Six vectors $p_1,\dots,p_6$ have fixed components in ordinary four-dimensional spacetime. With $\gamma_5=i\gamma^0\gamma^1\gamma^2\gamma^3$ and $\mathrm{Tr}\,1=4$, consider the trace

$$T=\mathrm{Tr}(\gamma_5\,\gamma\!\cdot\!p_1\,\gamma\!\cdot\!p_2\cdots\gamma\!\cdot\!p_6).$$

Three sums are evaluated for it. Each term is a signed dot product of one pair of vectors, times the determinant of the four-dimensional components of the other four. The fifteen-term form uses every pair, the six-term form only pairs within $(p_1,p_2,p_3)$ or within $(p_4,p_5,p_6)$, and the five-term formula only pairs containing $p_1$.

Now two vectors at a time receive an equal component $h$ along an extra, spacelike direction 4.

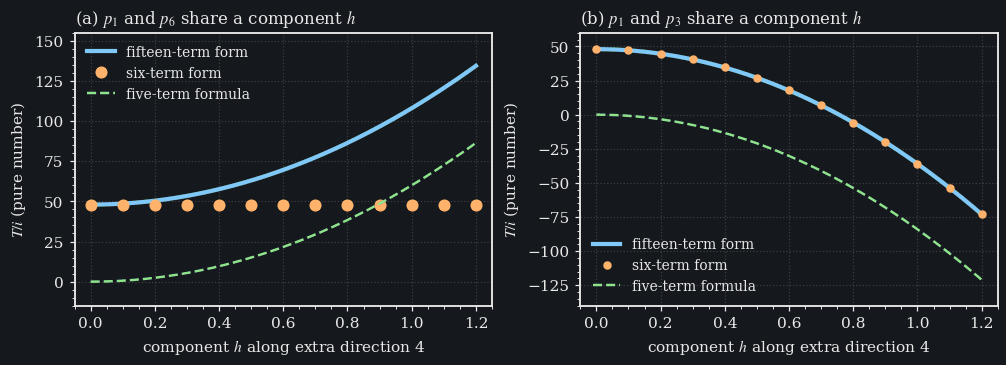

**Question.** Add a second spacelike direction, 5, perpendicular to direction 4. Give $p_1$ a component 1 along each of the two directions, $p_6$ a component 1 along direction 4 only, and $p_3$ a component 1 along direction 5 only. Roughly what is the true value of $T/i$?

A. $-36$  
B. $-24$  
C. $24$  
D. $72$

**Answer: C.**

The blue curves give the trace. Contracting one pair of gamma matrices at a time produces all fifteen pairs, whatever the number of dimensions.

The extra components change only two dot products: $p_1\cdot p_6$ and $p_1\cdot p_3$ each fall by 1. The vectors $p_3$ and $p_6$ point along different extra directions, so their own product stays as it was. The determinants don't see the extra directions at all. Since no term contains two dot products, the two changes simply add.

At $h=1$ the blue curve has risen by about 60 in panel (a) and fallen by about 84 in panel (b). The net change is $-24$, counted from the height at which both blue curves start. Read that height at $h=0$, and the sum lands on C.

**Why the others fail**

- **A** follows the orange points. They respond to the pair $p_1,p_3$ but stay flat in panel (a), because $p_1$ and $p_6$ lie in different groups of three. Leaving out such cross pairs is safe in four dimensions, where any five indices must include a repeat and the cross terms sum to zero. With extra directions that guarantee is gone.
- **B** follows the green dashed curves. They run parallel to the blue ones, so both changes come out right, but they start from zero. The five-term formula misses the trace even at $h=0$.
- **D** adds the two blue heights at $h=1$. Each height already includes the starting value, which is thus counted twice.